## Data and premises

**Lecturer:** Take a model gate oxide on SiC, of thickness $d$ = 50 nm, that is to run at a mean gate voltage of 18 V. Its driver adds ringing of unknown size. We want to find how steeply the lifetime depends on the field, how large the ringing is, and what it costs at the operating point, each with its standard error.

The data were made up for this exercise and rounded to three figures. They are median times to breakdown at one temperature and $n=4$ raised gate voltages, once with a quiet source and once with the ringing driver.

| Mean voltage (V) | Mean field (V/nm) | Lifetime, quiet (s) | Lifetime, ringing (s) |
|---|---|---|---|
| 36 | 0.72 | 8.50 × 10⁵ | 6.05 × 10⁵ |
| 38 | 0.76 | 1.95 × 10⁵ | 1.60 × 10⁵ |
| 40 | 0.80 | 50700 | 37000 |
| 42 | 0.84 | 11800 | 9750 |

The natural logarithm of each lifetime has an independent Gaussian error of known standard deviation $\sigma$ = 0.04, rounding included.

**Student:** If the ringing has zero mean, the oxide gains on the downswings what it loses on the upswings. Why should the two columns differ?

**Lecturer:** The gain and the loss cancel if the damage rate is linear in the field, and in our model it is convex. There are four premises.

1. The oxide field follows the gate voltage without delay, $E=(V-V_0)/d$. We assume the offset $V_0$ to be zero.
2. At constant field the median lifetime obeys the exponential E-model, $\tau(E)=\tau_0e^{-\gamma E}$, with constant $\tau_0$ and $\gamma>0$. The slope $\gamma$ refers to the natural logarithm. We take this law to hold at every field that enters our averages, from the test fields down to the operating point.
3. Damage accumulates linearly, $D(T)=\int_0^T dt/\tau(E(t))$. Each device fails when $D$ reaches its own threshold, which is independent of the waveform. The median threshold is 1.
4. The field is $E(t)=\bar E+u(t)$, where $u$ is a stationary Gaussian process of zero mean and standard deviation $s$, the same at every mean field $\bar E$. The rms ringing voltage is $v=sd$.

The unknowns are $\tau_0$, $\gamma$ and $s$. For your two swings, compare equal times at $\bar E+u$ and $\bar E-u$. Their average rate is the rate at $\bar E$ multiplied by $\cosh\gamma u$, which exceeds 1 for any nonzero $u$.

## The forward problem

**Student:** That gives the sign of the effect. To invert anything I need its size.

**Lecturer:** Write angle brackets for the average over the fluctuations. Premises 2 to 4 give

$$\langle D(T)\rangle=\frac{T}{\tau(\bar E)}\,M,\qquad M=\langle e^{\gamma u}\rangle=\frac{1}{\sqrt{2\pi}\,s}\int_{-\infty}^{\infty}e^{\gamma u-u^2/2s^2}\,du .$$

Complete the square in the exponent:

$$\gamma u-\frac{u^2}{2s^2}=\frac{\gamma^2s^2}{2}-\frac{(u-\gamma s^2)^2}{2s^2}.\tag{1}$$

The shifted Gaussian still integrates to 1, so $M=e^{\gamma^2s^2/2}$. Setting the mean damage equal to 1 gives the median lifetime with ringing,

$$t_r=\tau(\bar E)\,e^{-p},\qquad p=\frac{\gamma^2s^2}{2}.\tag{2}$$

I call $p$ the penalty exponent and $e^{-p}$ the lifetime factor. Neither depends on the mean field.

**Student:** You have replaced the damage by its average. A device lives through one waveform, and it fails when its own damage reaches the threshold.

**Lecturer:** Then we must bound the scatter of $D$, which takes one more premise. Let $\rho(t)$ be the normalised autocorrelation of $u$, and suppose $|\rho(t)|\le e^{-|t|/t_c}$ with an assumed correlation time $t_c$ = 100 ns. This envelope allows $\rho$ to oscillate.

The sum of two values of $u$ separated by a time $t$ is Gaussian with variance $2s^2(1+\rho)$. By the same integral, the normalised rate $e^{\gamma u}/M$ therefore has the autocovariance $e^{2p\rho}-1$. The exponential is increasing and convex, so this is at most $|\rho|\,(e^{2p}-1)$. Integrate over both times, extend the integral over their difference to the whole axis, and divide by $T^2$:

$$\frac{\operatorname{Var}D(T)}{\langle D(T)\rangle^2}\le\frac{2t_c}{T}\left(e^{2p}-1\right).\tag{3}$$

Equation (2) describes the individual waveform when the right side of (3), taken at the lifetime, is much smaller than 1. We can check that once we have $p$.

**Student:** I also distrust the tails. A Gaussian is unbounded and you weight it with a growing exponential, so the penalty might come from absurdly large excursions.

**Lecturer:** Equation (1) tells us where the damage comes from. Its distribution over $u$ is a Gaussian of the same width $s$, centred at $\gamma s^2$, which is $\gamma s$ standard deviations above the mean field. The share of the mean damage done at $u>ms$ is therefore

$$w_m=\tfrac12\operatorname{erfc}\!\left(\frac{m-\gamma s}{\sqrt2}\right).\tag{4}$$

That too can be evaluated after the fit.

## The inversion

**Student:** Equation (2) contains all three unknowns, and the ringing column has four entries. Why do I need the quiet column?

**Lecturer:** Take the logarithm of (2). It is a straight line in $\bar E$ with slope $-\gamma$, and its intercept contains $\tau_0$ and $s$ in the single combination $\tau_0e^{-p}$. A good oxide with strong ringing and a poorer oxide with weak ringing can give the same line, however many points you measure. The quiet column separates them.

Let $E_c$ be the average of the four test fields, here 0.780 V/nm. Put $x_i=\bar E_i-E_c$, so that $\sum_i x_i=0$, and define $S=\sum_i x_i^2$, here 0.00800 V²/nm². Let $y_i^q$ and $y_i^r$ be the natural logarithms of the quiet and ringing lifetimes in seconds. The model is a pair of parallel lines,

$$y_i^q=a-\gamma x_i,\qquad y_i^r=b-\gamma x_i,\qquad a-b=p,$$

where $a$ is the logarithm of $\tau(E_c)$ in seconds. With equal independent Gaussian errors, the most likely parameters minimise

$$\chi^2=\frac1{\sigma^2}\sum_i\left[(y_i^q-a+\gamma x_i)^2+(y_i^r-b+\gamma x_i)^2\right].$$

Set the three derivatives to zero. Because the $x_i$ sum to zero, the equations decouple. With hats marking estimates,

$$\hat a=\frac1n\sum_i y_i^q,\qquad \hat b=\frac1n\sum_i y_i^r,\qquad \hat\gamma=-\frac1{2S}\sum_i x_i\,(y_i^q+y_i^r).\tag{5}$$

The physical parameters follow from (2):

$$\hat p=\hat a-\hat b,\qquad \hat s=\frac{\sqrt{2\hat p}}{\hat\gamma},\qquad \hat\tau_0=e^{\hat a+\hat\gamma E_c}\ \text{seconds}.\tag{6}$$

**Student:** I get $\hat a$ = 11.511 and $\hat b$ = 11.250, so $\hat p$ = 0.261. The slope is $\hat\gamma$ = 35.0 nm/V, and $\hat\tau_0$ = 7.4 × 10¹⁶ s. Then $\hat s$ = 0.0206 V/nm, which is an rms ringing of 1.03 V. But we forced the lines to be parallel. What if the data disagree?

**Lecturer:** Eight data and three parameters leave five degrees of freedom, so under our premises the minimum of $\chi^2$ has mean 5 and standard deviation $\sqrt{10}$. The fit gives 5.7, within one standard deviation of that mean.

You can also fit each column separately, with slope estimate $-\sum_i x_iy_i/S$ and variance $\sigma^2/S$. The quiet column gives 35.4 nm/V and the ringing column 34.6 nm/V. Their difference of 0.83 nm/V has the standard error $\sigma\sqrt{2/S}$ = 0.63 nm/V. They agree within two standard errors.

**Student:** And my two objections?

**Lecturer:** At the shortest lifetime in the table, (3) bounds the relative standard deviation of the damage by 3.7 × 10⁻⁶, less than a thousandth of $\sigma$. For the tails, $\hat\gamma\hat s$ = 0.722, so the damage is centred less than one standard deviation above the mean field. By (4), excursions beyond $4s$ do 0.052 percent of it.

## How the errors carry through

**Lecturer:** The estimates (5) are linear in the data. For independent errors, a sum $\sum_k c_ky_k$ has variance $\sigma^2\sum_k c_k^2$, and two such sums with coefficients $c_k$ and $c'_k$ have covariance $\sigma^2\sum_k c_kc'_k$. Writing $\delta$ for a standard error,

$$\delta a^2=\delta b^2=\frac{\sigma^2}{n},\qquad \delta\gamma^2=\frac{\sigma^2}{2S},\qquad \delta p^2=\frac{2\sigma^2}{n}.\tag{7}$$

The estimates $\hat a$ and $\hat b$ share no data, so they are uncorrelated. The covariance of either with $\hat\gamma$ is proportional to $\sum_i x_i$ and vanishes. Hence $\hat p$ and $\hat\gamma$ are uncorrelated as well. The numbers are $\delta\gamma$ = 0.32 nm/V and $\delta p$ = 0.028.

**Student:** So the slope is known to 0.90 percent. Then the ringing should be known about that well, since $\hat s$ is inversely proportional to it.

**Lecturer:** It also depends on $\hat p$, the small difference of two averages. Take the logarithm of $\hat s$ in (6) and expand to first order, which presupposes $\delta p\ll p$ and $\delta\gamma\ll\gamma$. A relative change in $\hat p$ enters with weight $1/2$ and a relative change in $\hat\gamma$ with weight $-1$. They are uncorrelated, so

$$\left(\frac{\delta s}{s}\right)^2=\left(\frac{\delta p}{2p}\right)^2+\left(\frac{\delta\gamma}{\gamma}\right)^2,\qquad \operatorname{Cov}(\hat\gamma,\hat s)=-\frac{s}{\gamma}\,\delta\gamma^2.\tag{8}$$

We evaluate these at the estimates. The first term supplies 97 percent of the variance, and the relative error of $s$ is 5.5 percent. The ringing is $v$ = 1.03 ± 0.06 V. Spreading the test voltages further apart increases $S$ and improves the slope, but by (7) it leaves $\delta p$ unchanged.

**Student:** A square root is not linear. Is the expansion safe here?

**Lecturer:** Put $\hat p\pm\delta p$ directly into (6), with the slope fixed. The voltage moves up by 0.054 V and down by 0.057 V, against 0.056 V each way from the expansion.

For weak ringing the premise $\delta p\ll p$ is lost, because $p$ falls as $s^2$ while $\delta p$ stays fixed. The penalty equals its own standard error at

$$v_{\min}=\frac{d}{\gamma}\sqrt{2\,\delta p},$$

which is 0.34 V for these data. Since $\delta p\propto n^{-1/2}$, this limit falls as $n^{-1/4}$. Halving it takes sixteen times as many pairs of lifetimes.

**Student:** Now I want the error of the penalty $\gamma^2s^2/2$. I would add the relative errors of $\gamma$ and $s$ in quadrature and double the result. That gives more than the $\delta p/p$ we started from.

**Lecturer:** You have dropped the covariance in (8). A slope that comes out too high makes the inferred $s$ too low. With that term included, the variance of the penalty exponent is

$$4p^2\left[\left(\frac{\delta\gamma}{\gamma}\right)^2+\left(\frac{\delta s}{s}\right)^2-2\left(\frac{\delta\gamma}{\gamma}\right)^2\right]=\delta p^2,$$

and we are back at (7). The lifetime factor is $e^{-\hat p}$ = 0.770, with a first-order standard error $e^{-\hat p}\,\delta p$ = 0.022.

## The operating point

**Lecturer:** At 18 V the mean field is 0.360 V/nm, which lies $\Delta$ = 0.420 V/nm below $E_c$. The predicted logarithms of the lifetimes are

$$\hat y^q=\hat a+\hat\gamma\Delta,\qquad \hat y^r=\hat b+\hat\gamma\Delta.$$

They give 2.5 × 10¹¹ s for the quiet source and 1.9 × 10¹¹ s with ringing. In each sum the two terms are uncorrelated, so both logarithms have the variance

$$\delta y^2=\sigma^2\left(\frac1n+\frac{\Delta^2}{2S}\right).\tag{9}$$

Here $\delta y$ = 0.134, so one standard error is a factor of 1.14 in lifetime. The slope term supplies 98 percent of this variance. With $\Delta$ replaced by $E_c$, the same formula gives the standard error of $\ln\hat\tau_0$ as 0.25.

**Student:** Then $\hat p$ is less than twice the error of either logarithm. How can you claim to resolve a penalty at the operating point?

**Lecturer:** The two predictions share the term $\hat\gamma\Delta$. An error in the slope moves both by the same amount and cancels in their difference, which is $\hat p$ with the error $\delta p$. The penalty exponent is 9.2 of its own standard errors away from zero. Carrying it from the test fields to the operating point does rest on premises 2 and 4, which make $\gamma$ and $s$ the same in both places.

You can also express the penalty as a voltage. By (2), the ringing does the same damage as a steady rise of the field by $\gamma s^2/2$. Lowering the mean gate voltage by $pd/\gamma$ = 0.37 V therefore restores the quiet lifetime. Doubling the ringing instead would multiply $p$ by 4 and bring the lifetime factor down to 0.35.

**Student:** So far we have used (2) to define $\hat s$. Any positive gap between the lines would have given some value. Where is the test?

**Lecturer:** It needs an independent measurement of the ringing. Here is one more made-up reading, which I have held back: a probe gives the rms voltage across the oxide as $v_0$ = 1.00 V, with an independent standard error $\delta v_0$ = 0.03 V. Use it in the forward direction, with the fitted slope:

$$p_0=\frac12\left(\frac{\hat\gamma v_0}{d}\right)^2,\qquad \frac{\delta p_0}{p_0}=2\sqrt{\left(\frac{\delta\gamma}{\gamma}\right)^2+\left(\frac{\delta v_0}{v_0}\right)^2}.$$

This time your rule of doubling the quadrature sum applies, because the two inputs are independent. The result is $p_0$ = 0.245 ± 0.015, a lifetime factor of 0.782.

Since $\hat p$ is independent of both $\hat\gamma$ and $v_0$, the difference $\hat p-p_0$ has the variance $\delta p^2+\delta p_0^2$. It is 0.015 ± 0.032. The gap between the lines agrees with the penalty predicted from their slope and the probe, within one standard error.

## Errors that the scatter does not show

**Student:** You treated the thickness as known and set the offset $V_0$ to zero. Both enter every field in the table.

**Lecturer:** A common offset shifts all test fields and the operating field equally. It drops out of $x_i$ and $\Delta$, so it changes $\hat\tau_0$ and leaves $\hat\gamma$, $\hat p$, $\hat s$ and the predicted lifetimes as they are.

If you use a thickness $\lambda$ times the true one, $x_i$ and $\Delta$ are divided by $\lambda$. Then $\hat\gamma$ is multiplied by $\lambda$ and $\hat s$ is divided by it. The penalty, the ringing voltage $\hat sd$ and the product $\hat\gamma\Delta$ are unchanged, and so are the lifetimes at the operating voltage.

An offset between the two columns does not cancel. Suppose the ringing driver's mean voltage is higher than recorded by $\epsilon$. Every $y_i^r$ drops by $\gamma\epsilon/d$, and $\hat p$ rises by that amount. For an assumed $\epsilon$ = 0.05 V the bias is 0.035, larger than $\delta p$, and to first order it raises the inferred ringing by 0.07 V. The shift is absorbed in $\hat b$, so $\chi^2$ does not change.

**Student:** Then I doubt the Gaussian premise for the same reason. Suppose the ringing is a sinusoid, or comes in bursts. Would the lines stop being parallel?

**Lecturer:** They would stay parallel for any waveform that is independent of $\bar E$ and for which the time average of $e^{\gamma u}$ settles well within the shortest lifetime. The rate then factorises as before. The lifetime is $\tau(\bar E)/M$, with $M$ the time average of $e^{\gamma u}$. The gap between the lines measures $\ln M$, and the shape of the waveform enters when we convert that gap into an rms value.

For a sinusoid of the same rms, $u=\sqrt2\,s\sin\theta$, averaging over the phase gives a modified Bessel function:

$$M=I_0(\sqrt2\,\gamma s)=\sum_{k=0}^{\infty}\frac{(\gamma^2s^2/2)^k}{(k!)^2}.$$

The Gaussian result is the same series with $k!$ in place of $(k!)^2$. The two agree through order $s^2$, and the sinusoid has the smaller penalty at any nonzero rms.

For bursts, let $u$ be Gaussian with variance $s^2/f$ during a fraction $f$ of the time and zero otherwise, so that the overall rms is still $s$. Then

$$M=1-f+f\,e^{\gamma^2s^2/2f}.$$

Take an assumed $f$ = 0.1. For each waveform we can solve $M=e^{\hat p}$ for the ringing voltage, or insert the probe reading and predict the lifetime factor $1/M$.

The rms ringing voltage $v$ runs along the horizontal axis of the plot, which shows $1/M$ for the three waveforms at the fitted slope $\hat\gamma$ = 35.0 nm/V, with $d$ = 50 nm and $f$ = 0.1. The curves coincide for weak ringing, and the sinusoid stays close to the stationary Gaussian while the bursts fall far below both. Their crossings with the measured factor 0.770 give the inferred voltages, and their crossings with the probe reading of 1.00 V give the predicted factors.

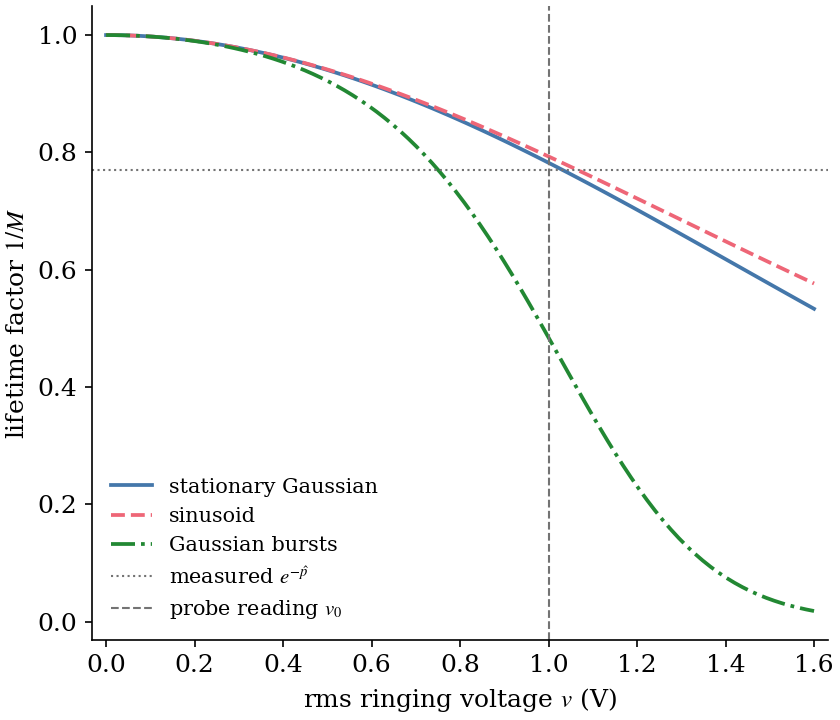

| Waveform | rms inferred from the lifetimes (V) | Lifetime factor at 1.00 V rms |
|---|---|---|
| Stationary Gaussian | 1.03 | 0.782 |
| Sinusoid | 1.06 | 0.793 |
| Gaussian bursts | 0.75 | 0.484 |

**Student:** The sinusoid moves the inferred voltage by less than the standard error we found for it, and the bursts move it by more than four such errors. So the rms value depends on the waveform I assume, while the measured lifetime factor does not.

**Lecturer:** Yes. For this model oxide the two columns give $\gamma$ = 35.0 ± 0.3 nm/V and a lifetime factor of 0.77 ± 0.02. With stationary Gaussian fluctuations that factor is $e^{-\gamma^2s^2/2}$, and the ringing is 1.03 ± 0.06 V rms. At a mean drive of 18 V it removes 23 ± 2 percent of the lifetime.